\paragraph{At ``a method of order $p$''.}
Let $\dot y=f(y)$ be an autonomous system, with $f$ infinitely differentiable on an open set. Its flow $\varphi_h$ advances a state by the time $h$ and obeys $\varphi_0=\mathrm{id}$ and $\varphi_h\circ\varphi_s=\varphi_{h+s}$; in a composition the right-hand map acts first. A one-step method is a map $\Phi_h$ with $\Phi_0=\mathrm{id}$, taken to be infinitely differentiable in $(h,y)$ for small $h$ of either sign. Throughout, $y$ lies in a compact set, remainders are uniform on it, and $|h|$ is small enough for every map to be defined. For the given $f$, the method has order $p\ge1$ if
\begin{equation}\label{eq:order}
\Phi_h(y)=\varphi_h(y)+C(y)\,h^{p+1}+B(y)\,h^{p+2}+O(h^{p+3}),\qquad C\not\equiv0 .
\end{equation}
We assume that such a finite $p$ exists; the condition $C\not\equiv0$ makes it unique. Since \eqref{eq:order} is a Taylor expansion about $h=0$, the same smooth functions $C$ and $B$ serve for negative steps. A prime denotes the Jacobian with respect to the argument. Differentiating $\varphi_h(y)=y+hf(y)+O(h^2)$ gives
\begin{equation}\label{eq:jac}
\varphi_h'(y)=I+hf'(y)+O(h^2).
\end{equation}

\paragraph{At ``define the adjoint''.}
The adjoint method is
\begin{equation}\label{eq:adj}
\Phi_h^*=(\Phi_{-h})^{-1},
\end{equation}
so $z=\Phi_h^*(y)$ is the state from which a backward step lands on $y$. The equation $\Phi_{-h}(z)=y$ has at $h=0$ the solution $z=y$, and its Jacobian with respect to $z$ is there $I$. The implicit function theorem therefore supplies a locally unique solution, smooth in $(h,y)$, with $z=y+O(h)$. Thus $\Phi^*$ is again a one-step method. Inversion undoes itself and reverses the order of a composition, so for two methods $\Phi$ and $\Psi$
\begin{equation}\label{eq:rules}
(\Phi^*)^*_h=(\Phi^*_{-h})^{-1}=\Phi_h,\qquad
(\Phi_h\circ\Psi_h)^*=(\Phi_{-h}\circ\Psi_{-h})^{-1}=\Psi_h^*\circ\Phi_h^* .
\end{equation}
A method is called symmetric, or self-adjoint, if $\Phi_h^*=\Phi_h$, which is equivalent to $\Phi_{-h}\circ\Phi_h=\mathrm{id}$. The flow is symmetric because $\varphi_{-h}\circ\varphi_h=\varphi_0$.

\paragraph{At ``the adjoint has the same order''.}
Put $z=\Phi_h^*(y)$ and use \eqref{eq:order} at the point $z$ with the step $-h$:
\begin{equation}
y=\Phi_{-h}(z)=\varphi_{-h}(z)+(-h)^{p+1}C(z)+O(h^{p+2}).
\end{equation}
Apply $\varphi_h$ to both sides and expand about $\varphi_{-h}(z)$, whose image is $z$. The terms quadratic in the displacement are $O(h^{2p+2})$ and join the remainder:
\begin{equation}
\varphi_h(y)=z+(-h)^{p+1}\,\varphi_h'\bigl(\varphi_{-h}(z)\bigr)\,C(z)+O(h^{p+2}).
\end{equation}
The Jacobian is $I+O(h)$ by \eqref{eq:jac}, and $C(z)=C(y)+O(h)$ because $z=y+O(h)$. Both corrections are multiplied by $h^{p+1}$, so they too join the remainder. Solving for $z$ gives
\begin{equation}\label{eq:adjerr}
\Phi_h^*(y)=\varphi_h(y)+(-1)^p\,C(y)\,h^{p+1}+O(h^{p+2}).
\end{equation}
The adjoint has order $p$ and leading error coefficient $(-1)^pC$. Its sign has two sources: reversing the step contributes $(-1)^{p+1}$, and the inversion, which moves the error to the other side of the equation, contributes $-1$.

\paragraph{At ``hence the order is even''.}
For a symmetric method, \eqref{eq:order} and \eqref{eq:adjerr} expand the same function. Taylor coefficients are unique, so
\begin{equation}\label{eq:even}
\bigl[1-(-1)^p\bigr]\,C(y)=0\qquad\text{for all }y .
\end{equation}
At a point where $C(y)\ne0$ this forces $(-1)^p=1$. \emph{A symmetric one-step method has even order.} In particular, a symmetric method that agrees with the flow through first order in $h$ agrees with it through second order. The proof used neither a Hamiltonian nor linearity of $f$.

\paragraph{At ``step forward, then back''.}
Define the reversibility defect $D_h(y)=\Phi_{-h}(\Phi_h(y))-y$; symmetry is equivalent to $D_h\equiv0$. Let $y_1=\Phi_h(y)$. Expanding $\varphi_{-h}$ about $\varphi_h(y)$ and using \eqref{eq:jac} gives
\begin{equation}
\varphi_{-h}(y_1)=y+(I-hf')\bigl(Ch^{p+1}+Bh^{p+2}\bigr)+O(h^{p+3}),
\end{equation}
with all coefficients taken at $y$; the quadratic terms are in the remainder because $2p+2\ge p+3$. The backward step adds its own error at $y_1=y+hf+O(h^2)$:
\begin{equation}
\Phi_{-h}(y_1)-\varphi_{-h}(y_1)=(-h)^{p+1}(C+hC'f)+(-h)^{p+2}B+O(h^{p+3}).
\end{equation}
The sum of these two equations is
\begin{equation}\label{eq:defect}
D_h=
\begin{cases}
2C\,h^{p+1}+(C'f-f'C)\,h^{p+2}+O(h^{p+3}), & p\text{ odd},\\
(2B-f'C-C'f)\,h^{p+2}+O(h^{p+3}), & p\text{ even}.
\end{cases}
\end{equation}
For odd $p$ the leading errors of the two steps add. For even $p$ they cancel whether or not the method is symmetric, so the round trip does not measure the leading one-step error. Symmetry then imposes the further condition $2B=f'C+C'f$.

\paragraph{At ``compose the method with its adjoint''.}
For any method $\Phi$ form
\begin{equation}\label{eq:comp}
S_h=\Phi_{h/2}\circ\Phi^*_{h/2},\qquad T_h=\Phi^*_{h/2}\circ\Phi_{h/2}.
\end{equation}
By \eqref{eq:rules}, $S_h^*=(\Phi^*)^*_{h/2}\circ\Phi^*_{h/2}=S_h$, and likewise $T_h^*=T_h$. In either composition the second half step transports the error of the first with the Jacobian $I+O(h)$ and adds its own error at a point $y+O(h)$. To leading order the errors therefore add:
\begin{equation}\label{eq:comperr}
S_h(y)=\varphi_h(y)+\bigl[1+(-1)^p\bigr]\,C(y)\Bigl(\frac h2\Bigr)^{p+1}+O(h^{p+2}),
\end{equation}
and the same holds for $T_h$. For odd $p$ the order rises to at least $p+1$. For even $p$ it stays $p$, and the leading coefficient becomes $C/2^p$.

\paragraph{At ``the Euler pair gives the midpoint or the trapezoidal rule''.}
The order of the factors decides which. Explicit Euler, $\Phi_h(y)=y+hf(y)$, lacks the term $h^2f'f/2$ of the flow, so $p=1$ and $C=-f'f/2$ provided $f'f\not\equiv0$. Its adjoint solves $z-hf(z)=y$, which is implicit Euler. Let $w$ be the state after the first half step and $z$ the final state. In $S_h$ the implicit half step comes first: $w=y+\frac h2f(w)$ and $z=w+\frac h2f(w)$. Subtraction gives $w=(y+z)/2$, and hence the implicit midpoint rule
\begin{equation}
z=y+h\,f\Bigl(\frac{y+z}{2}\Bigr).
\end{equation}
In $T_h$ the explicit half step comes first: $w=y+\frac h2f(y)$ and $z=w+\frac h2f(z)$. Eliminating $w$ gives the trapezoidal rule
\begin{equation}
z=y+\frac h2\bigl[f(y)+f(z)\bigr].
\end{equation}
Both have order at least 2 by \eqref{eq:comperr}. For $f=\lambda y$ with $\lambda\ne0$, both multiply $y$ by $(1+\lambda h/2)/(1-\lambda h/2)=e^{\lambda h}+(\lambda h)^3/12+O(h^4)$, so their order is then 2.

\paragraph{At ``symplectic Euler gives Verlet''.}
Take $y=(q,v)$ with $\dot q=v$ and $\dot v=a(q)=-M^{-1}\nabla U(q)$, for a constant mass matrix $M$ and a potential $U$. Define the kick $K_h(q,v)=(q,\,v+ha(q))$ and the drift $L_h(q,v)=(q+hv,\,v)$. Each leaves unchanged the variable on which its increment depends, so a negative step undoes it and each is symmetric. Symplectic Euler is $\Phi_h=L_h\circ K_h$. Its position error is $h^2a/2+O(h^3)$ and its velocity error is $O(h^2)$, so $p=1$ if $a\not\equiv0$. By \eqref{eq:rules} its adjoint is $K_h\circ L_h$. The two half drifts in $T_h$ merge, giving $T_h=K_{h/2}\circ L_h\circ K_{h/2}$, or
\begin{equation}\label{eq:verlet}
q_1=q+hv+\frac{h^2}{2}a(q),\qquad v_1=v+\frac h2\bigl[a(q)+a(q_1)\bigr].
\end{equation}
This is velocity Verlet; $S_h=L_{h/2}\circ K_h\circ L_{h/2}$ is position Verlet. The order of \eqref{eq:verlet} is at least 2 by \eqref{eq:comperr}. It equals 2 if $a'\not\equiv0$, because $q_1$ lacks the term $h^3a'v/6$ of the flow.

\paragraph{At ``reverse the velocities''.}
The fourth-order Runge--Kutta method RK4 is
\begin{equation}\label{eq:rk}
\begin{gathered}
k_1=f(y),\quad k_2=f\bigl(y+\tfrac h2k_1\bigr),\quad k_3=f\bigl(y+\tfrac h2k_2\bigr),\quad k_4=f(y+hk_3),\\
\Phi_h(y)=y+\tfrac h6\,(k_1+2k_2+2k_3+k_4).
\end{gathered}
\end{equation}
The velocity flip $\rho(q,v)=(q,-v)$ is linear and satisfies $f(\rho y)=-\rho f(y)$ for the mechanical system above. Replacing $(y,h)$ by $(\rho y,-h)$ therefore turns each $k_i$, one after another, into $-\rho k_i$. It follows that $\Phi_{-h}=\rho\circ\Phi_h\circ\rho$. The sequence step, flip, step, flip thus misses its starting point by the same $D_h$ as a step followed by a negative step.

\paragraph{At ``the converse is false'': RK4 on a model CO$_2$ bend.}
Let the atoms of a linear O--C--O molecule with bond length $\ell$ have transverse displacements $x_1,x_{\mathrm C},x_2$ in one plane, and put $q=x_{\mathrm C}-(x_1+x_2)/2$. The model takes the bending angle to be $\delta=2q/\ell$ and the potential to be $U=\kappa\delta^2/2$. The force is $-4\kappa q/\ell^2$ on carbon and $2\kappa q/\ell^2$ on each oxygen, so
\begin{equation}
\ddot q=-\omega^2q,\qquad \omega^2=\frac{4\kappa}{\mu\ell^2},\qquad \frac1\mu=\frac1{m_{\mathrm C}}+\frac1{2m_{\mathrm O}} .
\end{equation}
In the rescaled state $y=(q,v/\omega)$ the energy of the mode is $\mu\omega^2|y|^2/2$, and
\begin{equation}
f(y)=\omega Jy,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad J^2=-I .
\end{equation}
With $\theta=\omega h$ the flow is $e^{\theta J}=I\cos\theta+J\sin\theta$. Inserting $f$ into \eqref{eq:rk} gives the exponential series through its fourth power:
\begin{equation}
R(\theta)=cI+sJ,\qquad c=1-\frac{\theta^2}{2}+\frac{\theta^4}{24},\qquad s=\theta-\frac{\theta^3}{6}.
\end{equation}
The first two omitted terms show that $p=4$, $C=-\omega^5Jy/120$ and $B=\omega^6y/720$. The one-step error relative to $|y|$ is
\begin{equation}
\varepsilon=\sqrt{(c-\cos\theta)^2+(s-\sin\theta)^2}.
\end{equation}
Since $R(-\theta)=cI-sJ$, a round trip gives
\begin{equation}\label{eq:g}
R(-\theta)R(\theta)=gI,\qquad g=c^2+s^2=1-\frac{\theta^6}{72}+\frac{\theta^8}{576}.
\end{equation}
RK4 thus has even order without being symmetric. The leading term of $D_h=(g-1)y$ agrees with \eqref{eq:defect}, because $f'C=C'f=\omega^6y/120$ and $2/720-2/120=-1/72$.

As $g$ is a scalar, $N$ steps forward and $N$ steps back return $g^Ny$. As $R(-\theta)$ is also the transpose of $R(\theta)$, each forward step multiplies the energy by $g$, and $g<1$ for $0<\theta^2<8$. In that range the relative round-trip defect $1-g^N$ equals the fraction of the energy lost on the forward run. The Verlet step \eqref{eq:verlet} instead has the matrix
\begin{equation}
V(\theta)=\begin{pmatrix}1-\theta^2/2&\theta\\-\theta+\theta^3/4&1-\theta^2/2\end{pmatrix},\qquad V(-\theta)V(\theta)=I .
\end{equation}

Take $m_{\mathrm C}=12$ amu and $m_{\mathrm O}=16$ amu, with the assumed model parameters $\ell=0.12$ nm and $\kappa=5$ eV, the angle being in radians. The model's period is $2\pi/\omega=50.7$ fs. For a forward run of duration $Nh=10$ ps, RK4 gives the following values for this model.
\begin{center}
\begin{tabular}{cccccc}
\hline
$h$ (fs) & $\theta$ & $\varepsilon$ & $1-g$ & $N$ & $1-g^N$\\
\hline
$4$ & $0.496$ & $2.49 \times 10^{-4}$ & $2.00 \times 10^{-4}$ & $2500$ & $0.393$\\
$2$ & $0.248$ & $7.79 \times 10^{-6}$ & $3.19 \times 10^{-6}$ & $5000$ & $0.0158$\\
$1$ & $0.124$ & $2.43 \times 10^{-7}$ & $5.02 \times 10^{-8}$ & $10000$ & $5.02 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}
Halving the step from $2$ fs to $1$ fs divides the one-step error by $32.0$, close to $2^{p+1}=2^5$. It divides the one-step defect by $63.6$, close to $2^{p+2}=2^6$, as \eqref{eq:defect} requires for even $p$. At $h=2$ fs the full round trip with fourth-order RK4 misses its starting point by $1.58$\% of $|y|$, whereas second-order Verlet, being symmetric, returns to it.

The one-step defect $1-g$ is steeper than the one-step error $\varepsilon$, with slope 6 against 5 at small steps, when both are plotted against $h$ on logarithmic axes for RK4 on the model bend of period 50.7 fs. The third curve, the round-trip defect $1-g^N$ at fixed $Nh=10$ ps, has slope 5 while it is small, because there $1-g^N\approx N(1-g)$ and $N\propto1/h$. It levels off at 1 for the largest steps shown, where the forward run loses nearly all the energy of the mode.

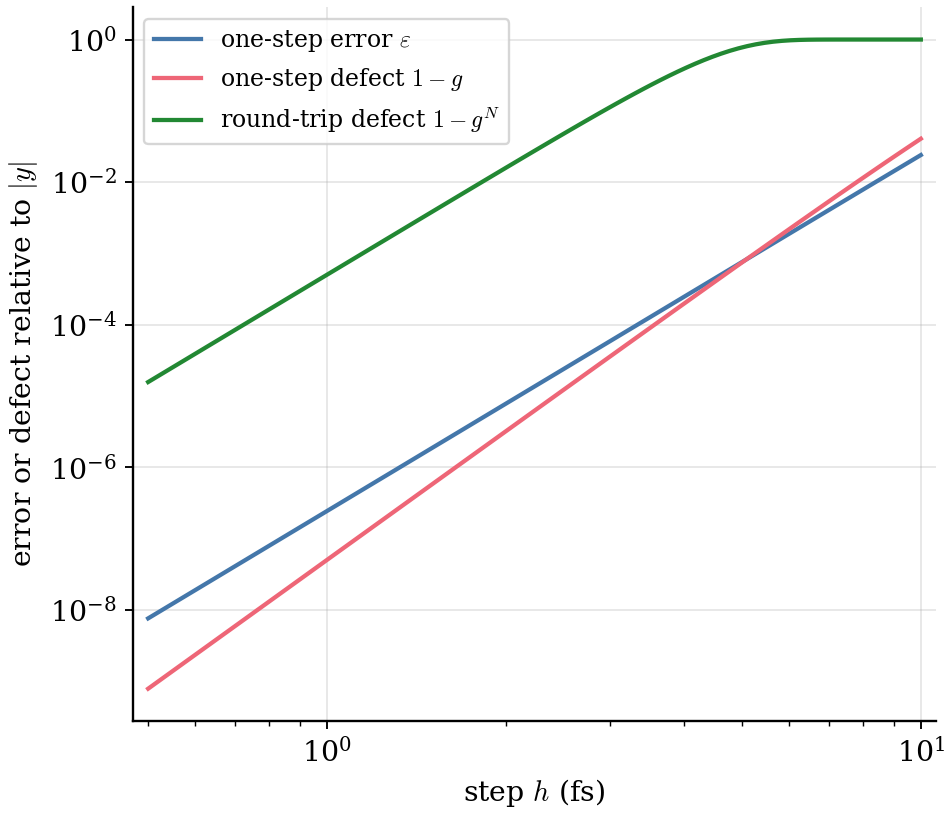

